# Optical constants of a liquid from attenuated total reflection

## The readings

**Lecturer:** Here are three reflectances, made up for this exercise and rounded as data are. A plane wave inside a ZnSe prism is reflected once from a flat face covered by a model liquid. The liquid stands in for water, and the wavenumber set for its bending band is $\tilde\nu$ = 1640 cm⁻¹, a vacuum wavelength $\lambda=1/\tilde\nu$ of 6.10 µm. Find the liquid's refractive index, its absorption coefficient and the depth that the light probes.

| Reading | Angle from the normal | Polarisation | Reflectance |
|---|---|---|---|
| $R_a$ | $\theta_a$ = 45° | s ($\perp$) | 0.7748 |
| $R_\parallel$ | $\theta_a$, same setting | p ($\parallel$) | 0.6009 |
| $R_b$ | $\theta_b$ = 60° | s ($\perp$) | 0.8851 |

Each reflectance belongs to the prism–liquid interface and has a standard uncertainty $\sigma_R$ = 0.0005. Each of the two angle settings has $\sigma_\theta$ = 0.05°. These errors are independent.

**Student:** The reflectance depends on the prism too. Is its index a third unknown?

**Lecturer:** We model the prism as lossless, with one undamped lattice oscillator:

$$n_1^2=\varepsilon_\infty\,\frac{\tilde\nu^2-\tilde\nu_{\rm LO}^2}{\tilde\nu^2-\tilde\nu_{\rm TO}^2}.$$

The compiled values for ZnSe are $\varepsilon_\infty$ = 5.9 (Rakita 2019), $\tilde\nu_{\rm LO}$ = 252 cm⁻¹ and $\tilde\nu_{\rm TO}$ = 213 cm⁻¹ (Talwar 2016). They give $n_1$ = 2.421, to which I attach an assumed, independent uncertainty of 0.5 %.

Both media are homogeneous, isotropic and nonmagnetic, and the liquid fills the half-space $z>0$. With the time factor $e^{-i\omega t}$, its complex index is $N=n_2+i\kappa$ and its intensity absorption coefficient is $\alpha=4\pi\kappa/\lambda$. Absorbance will mean $A=-\ln R$, with the natural logarithm.

## Two different lengths

**Student:** Then I take Beer's law, $A=\alpha d$, and put in the penetration depth for $d$.

**Lecturer:** Test that against the Fresnel equations. Define

$$n_{21}=\frac{n_2}{n_1},\quad m=n_{21}^2,\quad \lambda_1=\frac{\lambda}{n_1},\quad x=\sin^2\theta,\quad c=\cos\theta,\quad \varepsilon=\frac{N^2}{n_1^2}.$$

The wavevector component along the interface is the same in both media, so the field in the liquid varies as $\exp(2\pi iqz/\lambda_1)$, with $q=\sqrt{\varepsilon-x}$ and $\operatorname{Im}q>0$. The reflection amplitudes, of the electric field for s and of the magnetic field for p, are

$$r_\perp=\frac{c-q}{c+q},\qquad r_\parallel=\frac{\varepsilon c-q}{\varepsilon c+q},\tag{1}$$

and $R=|r|^2$. Let the angle exceed the critical angle, so that $x>m$. For $\kappa=0$ we then have $q=is$ with $s=\sqrt{x-m}$. Both amplitudes have modulus one, and the field amplitude decays as $e^{-z/d_p}$ with

$$d_p=\frac{\lambda_1}{2\pi s}.\tag{2}$$

This is Harrick's penetration depth. It is the same for both polarisations, so your proposal would make the first two readings equal.

**Student:** They are not equal. What length belongs in Beer's law, then?

**Lecturer:** Switch on a weak absorption. To first order in $\kappa$, $\varepsilon$ moves from $m$ by

$$\delta\varepsilon=\frac{2in_{21}\kappa}{n_1}=\frac{in_{21}\alpha\lambda_1}{2\pi}.$$

Differentiate (1), using $dq/d\varepsilon=1/(2q)$, $c^2-q^2=1-\varepsilon$ and $\varepsilon^2c^2-q^2=(1-\varepsilon)[(1+\varepsilon)x-\varepsilon]$:

$$\frac{\partial\ln r_\perp}{\partial\varepsilon}=-\frac{c}{q(1-\varepsilon)},\qquad \frac{\partial\ln r_\parallel}{\partial\varepsilon}=\frac{\partial\ln r_\perp}{\partial\varepsilon}\,\frac{2x-\varepsilon}{(1+\varepsilon)x-\varepsilon}.\tag{3}$$

Now $A=-2\operatorname{Re}\ln r$ vanishes at $\kappa=0$. Evaluating (3) at $\varepsilon=m$, $q=is$ and multiplying by $\delta\varepsilon$ gives $A=\alpha d_e$, or $R=1-\alpha d_e$ to first order, with the effective thicknesses

$$d_{e\perp}=\frac{n_{21}\lambda_1\cos\theta}{\pi(1-n_{21}^2)\,s},\tag{4}$$

$$d_{e\parallel}=d_{e\perp}\,\frac{2\sin^2\theta-n_{21}^2}{(1+n_{21}^2)\sin^2\theta-n_{21}^2}.\tag{5}$$

**Student:** I don't see where the liquid absorbs in that derivation. You differentiated a reflection coefficient.

**Lecturer:** Then count the dissipated power for s polarisation. The mean loss per volume is $\omega\varepsilon_0n_2\kappa|E|^2$, and the incident power per interface area is $\tfrac12n_1\sqrt{\varepsilon_0/\mu_0}\,|E_0|^2\cos\theta$. To first order we may use the field of the transparent liquid. Its amplitude at the surface is $tE_0$, with $t=1+r_\perp$ and $|t|^2=4c^2/(1-m)$. The absorbed fraction is

$$\alpha\,\frac{n_{21}}{c}\,|t|^2\int_0^\infty e^{-2z/d_p}\,dz=\alpha\,\frac{2n_{21}c}{1-m}\,d_p,$$

which is $\alpha d_{e\perp}$ again. The penetration depth says how far the field reaches. The effective thickness also contains the strength of that field at the surface and the obliquity of the beam.

**Student:** To first order $1-R$ and $-\ln R$ are the same. Why insist on the logarithm?

**Lecturer:** Because of the next order. Write $q=i\sqrt{x-\varepsilon}$, which is analytic in $\kappa$ near zero. Reversing the sign of $\kappa$ turns $\varepsilon$ into $\varepsilon^*$, $q$ into $-q^*$ and hence each amplitude in (1) into $1/r^*$. So $A$ is odd in $\kappa$, and the first correction to $A=\alpha d_e$ is cubic. The expression $1-R=1-e^{-A}$ already has the quadratic term $-\tfrac12(\alpha d_e)^2$.

## Why $\theta_a$ alone fails

**Student:** Fine. The two readings at $\theta_a$ give me two equations for $n_2$ and $\alpha$. I can throw away the third.

**Lecturer:** Form the dichroic ratio $D=A_\parallel/A_\perp$ from (5). At $\theta_a$ we have $x=1/2$, so the numerator is $1-m$ and the denominator is $(1-m)/2$. Hence $D=2$, whatever the liquid's index.

**Student:** That is a first-order statement. The higher orders might separate the two unknowns.

**Lecturer:** Go back to (1). At this angle $2c^2=1$ and $\varepsilon=q^2+c^2$, so $\varepsilon c\mp q=c\,(c\mp q)^2$. Therefore

$$r_\parallel=r_\perp^2,\qquad R_\parallel=R_\perp^2,\qquad A_\parallel=2A_\perp.\tag{6}$$

This is the Abelès relation, and we have just proved it for every complex $\varepsilon$. The ratio of absorbances is exactly 2 at any strength of absorption. The ratio of losses, $(1-R_\parallel)/(1-R_\perp)=1+R_\perp$, approaches 2 as the absorption vanishes.

Our readings give $A_a$ = 0.2552 and $A_\parallel$ = 0.5093. Since $\delta A=-\delta R/R$, their ratio has the uncertainty

$$\sigma_D=D\,\sigma_R\sqrt{(R_aA_a)^{-2}+(R_\parallel A_\parallel)^{-2}},$$

and $D$ = 1.996 ± 0.006, which agrees with (6).

**Student:** So the second reading repeats the first. Could I guess the index and carry on?

**Lecturer:** Try the assumed indices 1.2 and 1.4. Equation (4) and $A_a$ give $\alpha$ = 0.345 µm⁻¹ for the first and 0.211 µm⁻¹ for the second. Both pairs fit the readings at $\theta_a$ equally well, so your guess would decide your answer.

## The inversion

**Student:** Then I need $A_b$ = 0.1221 after all. In the ratio of the two s absorbances, $\alpha$ cancels, and so does everything in (4) except $c/s$.

**Lecturer:** Yes. With subscripts for the two angles, define a quantity made from the data:

$$G=\left(\frac{A_a\,c_b}{A_b\,c_a}\right)^2=\frac{s_b^2}{s_a^2}=\frac{x_b-m}{x_a-m}.$$

This is a linear equation for $m$, and its solution gives both unknowns:

$$m=\frac{Gx_a-x_b}{G-1},\qquad n_2=n_1\sqrt m,\qquad \alpha=\frac{A_a}{d_{e\perp}(\theta_a)}.\tag{7}$$

For $G>x_b/x_a$ we have $m>0$ and $x_a-m=(x_b-x_a)/(G-1)>0$. The solution is then unique within the weak-absorber model, and both angles exceed the critical angle, as we supposed.

**Student:** I get $G$ = 2.185, which meets that condition. Then $n_2$ = 1.301 and $d_{e\perp}(\theta_a)$ = 0.933 µm, so $\alpha$ = 0.273 µm⁻¹ and $\kappa$ = 0.1326. With $1-R$ in place of each absorbance I would have found $n_2$ = 1.157.

**Lecturer:** That difference comes from the quadratic term and its successors in $1-e^{-A}$. Now that you have $m$, the spare reading can check the angle. From (5),

$$\frac{\partial D}{\partial x}=-\frac{m(1-m)}{[(1+m)x-m]^2}.$$

At $\theta_a$ we have $dx/d\theta=1$, with angles in radians in all derivatives, so $\partial D/\partial\theta=-4m/(1-m)$. Dividing $D-2$ and $\sigma_D$ by this slope gives an angular offset of 0.13° ± 0.21°, compatible with zero.

## How the errors carry through

**Student:** The reflectances have four decimals. Surely the index is about as good as they are.

**Lecturer:** Linearise $\ln A=\ln\alpha+\ln d_{e\perp}$. The logarithmic derivatives of (4) are

$$g=\frac{\partial\ln d_{e\perp}}{\partial\ln n_{21}}=\frac{1+m}{1-m}+\frac{m}{s^2},\qquad h=-\frac{\partial\ln d_{e\perp}}{\partial\theta}=\tan\theta+\frac{\sin\theta\cos\theta}{s^2}.$$

Let $\delta R_j$ and $\delta\theta_j$, for $j=a,b$, be the errors in the values that we feed into (7). The inferred parameters must shift so that

$$\delta\ln(\alpha\lambda_1)+g_j\,\delta\ln n_{21}=e_j,\qquad e_j=-\frac{\delta R_j}{R_jA_j}+h_j\,\delta\theta_j.$$

Solve these two equations, and use $n_2=n_1n_{21}$ and $\lambda_1=\lambda/n_1$:

$$\delta\ln n_2=\frac{e_a-e_b}{g_a-g_b}+\delta\ln n_1,\qquad \delta\ln\alpha=\frac{g_ae_b-g_be_a}{g_a-g_b}+\delta\ln n_1.\tag{8}$$

An error in the prism index thus passes into both results with the same relative size. The other errors are divided by $g_a-g_b=m(s_a^{-2}-s_b^{-2})$, which measures how differently the two angles respond to the index. The independent quantities $e_j$ have the variances

$$\sigma_j^2=\left(\frac{\sigma_R}{R_jA_j}\right)^2+h_j^2\sigma_\theta^2,$$

so that

$$\left(\frac{\sigma_{n_2}}{n_2}\right)^2=\frac{\sigma_a^2+\sigma_b^2}{(g_a-g_b)^2}+\left(\frac{\sigma_{n_1}}{n_1}\right)^2,$$

$$\left(\frac{\sigma_\alpha}{\alpha}\right)^2=\frac{g_b^2\sigma_a^2+g_a^2\sigma_b^2}{(g_a-g_b)^2}+\left(\frac{\sigma_{n_1}}{n_1}\right)^2.$$

Here $g_a$ = 3.18, $g_b$ = 2.44, $h_a$ = 3.37 and $h_b$ = 2.67. The relative standard uncertainties are these:

| Source | In $n_2$ (%) | In $\alpha$ (%) |
|---|---|---|
| Reflectances | 0.71 | 2.15 |
| Angles | 0.51 | 1.39 |
| Prism index | 0.50 | 0.50 |
| Sum in quadrature | 1.00 | 2.61 |

The reflectances alone give an uncertainty of 0.009 in $n_2$; with the angles and the prism index it is 0.013. The information lies in the absorbances, and $\sigma_R$ is already 0.46 % of $R_bA_b$.

**Student:** Why does $\alpha$ come out worse than $n_2$? Absorption is what I measure.

**Lecturer:** You measure the product $\alpha d_e$. An index that comes out too high makes $d_e$ too large, by $g$ times the relative error, and $\alpha$ must fall to compensate. At fixed $n_1$, (8) gives the correlation coefficient of the two results as

$$\rho=-\frac{g_b\sigma_a^2+g_a\sigma_b^2}{\sqrt{(\sigma_a^2+\sigma_b^2)(g_b^2\sigma_a^2+g_a^2\sigma_b^2)}},$$

which is -0.993. The pairs that fit the data lie in a narrow ellipse, along which one parameter rises as the other falls.

**Student:** Then I would move $\theta_a$ toward the critical angle $\theta_c$. As $s_a$ goes to zero, $g_a-g_b$ grows without bound and the errors in (8) shrink.

**Lecturer:** But $h_a$ grows as $s_a^{-2}$ too. Since $m=\sin^2\theta_c$, the ratio $h_a/(g_a-g_b)$ tends to $\cot\theta_c$, so an error $\cot\theta_c\,\delta\theta_a$ stays in $\ln n_2$. You also lose the expansion behind (4). The binomial series of $q=i\sqrt{s^2-(\varepsilon-m)}$ converges for $|\varepsilon-m|<s^2$, and keeping its first-order term takes $|\varepsilon-m|\ll s^2$ as a premise.

## Was the absorption weak?

**Student:** Then I object to our own result. With the values we found, $|\varepsilon-m|/s_a^2$ is 0.28. Your table has no entry for that.

**Lecturer:** To obtain one, invert (1) without expanding. Write $q_a=u+iv$. The first reading says

$$R_a=\frac{(c_a-u)^2+v^2}{(c_a+u)^2+v^2}.$$

With $C=(1+R_a)/(1-R_a)$ this is the circle $(u-c_aC)^2+v^2=c_a^2(C^2-1)$. We take the arc on which $u$ vanishes as $R_a$ tends to 1 at fixed $v$, because it contains the weak-absorber limit:

$$u=c_aC-\sqrt{c_a^2(C^2-1)-v^2},\qquad \varepsilon=x_a+(u+iv)^2.$$

Each $v$ now fixes $\varepsilon$ and, through (1), a reflectance at $\theta_b$. Setting that equal to $R_b$ leaves one equation in one real unknown. Its root next to the weak-absorber value $s_a$ = 0.4593 is $v$ = 0.4555. Then $N=n_1\sqrt\varepsilon$ gives $n_2$ = 1.325 and $\kappa$ = 0.1287.

**Student:** The index has moved by 0.023, more than the whole uncertainty in the table. Can a cubic term do that?

**Lecturer:** Equation (8) applies to it as to any other error. At the new parameters, $\ln(A_j/\alpha d_{e\perp})$ is -2.71 % at $\theta_a$ and -1.32 % at $\theta_b$. Treat these as $e_a$ and $e_b$. They predict that (7) is off by -1.86 % in $\ln n_2$, and the difference between our two inversions is -1.76 %. This error is systematic, so averaging more readings at the same angles leaves it in place.

**Student:** Then the error bars belong to the wrong model too.

**Lecturer:** We recompute them. Equation (1) gives $\partial\ln r_\perp/\partial\theta=2\sin\theta/q$. Together with (3) and $\delta\varepsilon=2N\,\delta N/n_1^2$, this yields, at fixed $n_1$,

$$\operatorname{Re}w_j\;\delta n_2-\operatorname{Im}w_j\;\delta\kappa=f_j,\qquad w_j=\frac{4Nc_j}{n_1^2q_j(1-\varepsilon)},$$

$$f_j=-\frac{\delta R_j}{R_j}+4\sin\theta_j\operatorname{Re}\frac{1}{q_j}\;\delta\theta_j.$$

Let $J$ be the matrix with rows $(\operatorname{Re}w_j,\,-\operatorname{Im}w_j)$, and $V$ the diagonal matrix of the variances of the independent $f_j$. The covariance matrix of $n_2$ and $\kappa$ is $J^{-1}V(J^{-1})^{\mathsf T}$. Since (1) contains the indices through $N/n_1$, the relative uncertainty of $n_1$ is again added in quadrature to that of each.

The two lengths follow from (2), (4) and (5) with the new index. At the nominal angle $\theta_a$, their errors are

$$\delta\ln d_p=\frac{m}{s_a^2}\,\delta\ln n_{21}-\delta\ln n_1,\qquad \delta\ln d_e=g_a\,\delta\ln n_{21}-\delta\ln n_1,$$

with $m$, $s_a$ and $g_a$ evaluated anew. The results are:

| Quantity | Inferred value |
|---|---|
| $n_2$ | 1.325 ± 0.012 |
| $\kappa$ | 0.1287 ± 0.0033 |
| $\alpha$ (µm⁻¹) | 0.265 ± 0.007 |
| $d_p$ at $\theta_a$ (µm) | 0.895 ± 0.012 |
| $d_{e\perp}$ at $\theta_a$ (µm) | 0.989 ± 0.027 |
| $d_{e\parallel}$ at $\theta_a$ (µm) | 1.98 ± 0.05 |

**Student:** But (2) was derived for a transparent liquid. How far does the field reach in this one?

**Lecturer:** The factor $\exp(2\pi iqz/\lambda_1)$ gives the amplitude decay length $\lambda_1/(2\pi v)$, which is 0.880 µm. Absorption has shortened it relative to $d_p$.

**Student:** And what went into the readings?

**Lecturer:** I evaluated (1) with the assumed values $n_2$ = 1.32 and $\kappa$ = 0.13, then shifted and rounded each reflectance, staying within $\sigma_R$ of the calculated value. The inferred numbers therefore describe this model liquid. The full inversion recovers both parameters within one standard uncertainty, while the weak-absorber inversion (7) puts the index too low by more than its own standard uncertainty.

The index that (7) returns from error-free s reflectances, calculated with (1) at 45° and 60°, is plotted against the liquid's $\kappa$, with the true index held at 1.32 and $n_1$ at 2.421. With $A=-\ln R$ the error starts quadratically in $\kappa$, and at our $\kappa$ = 0.13 it already exceeds the standard uncertainty of 0.013. With $1-R$ in place of $A$ it starts linearly and is far larger, although both curves reach the true index as the absorption vanishes.

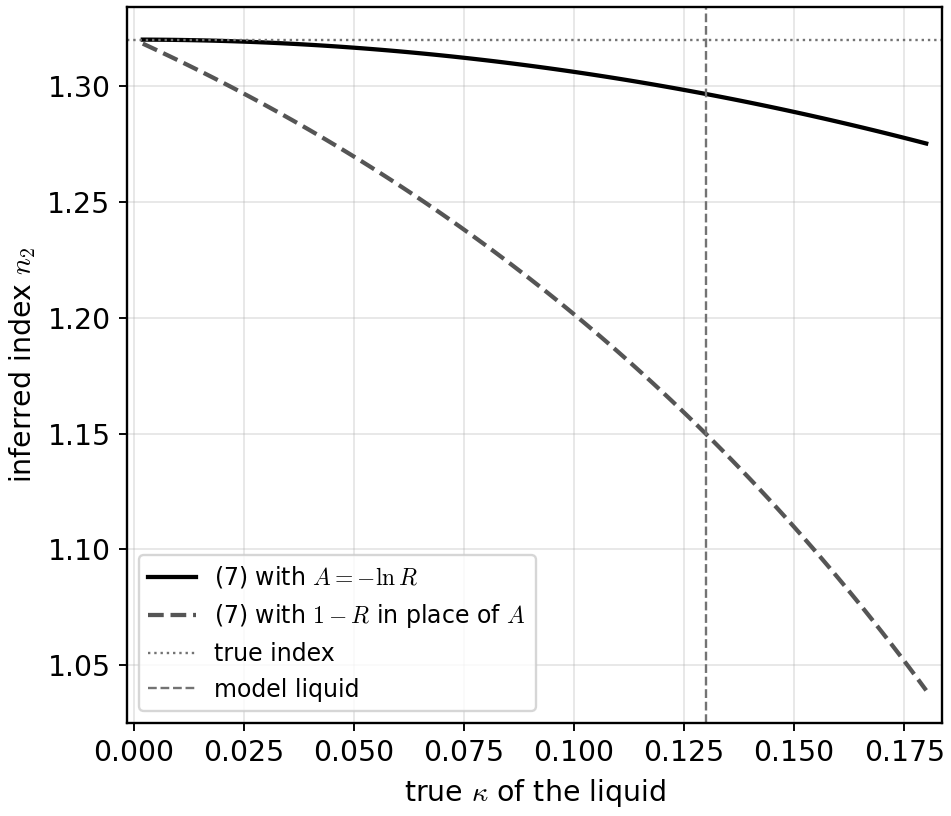

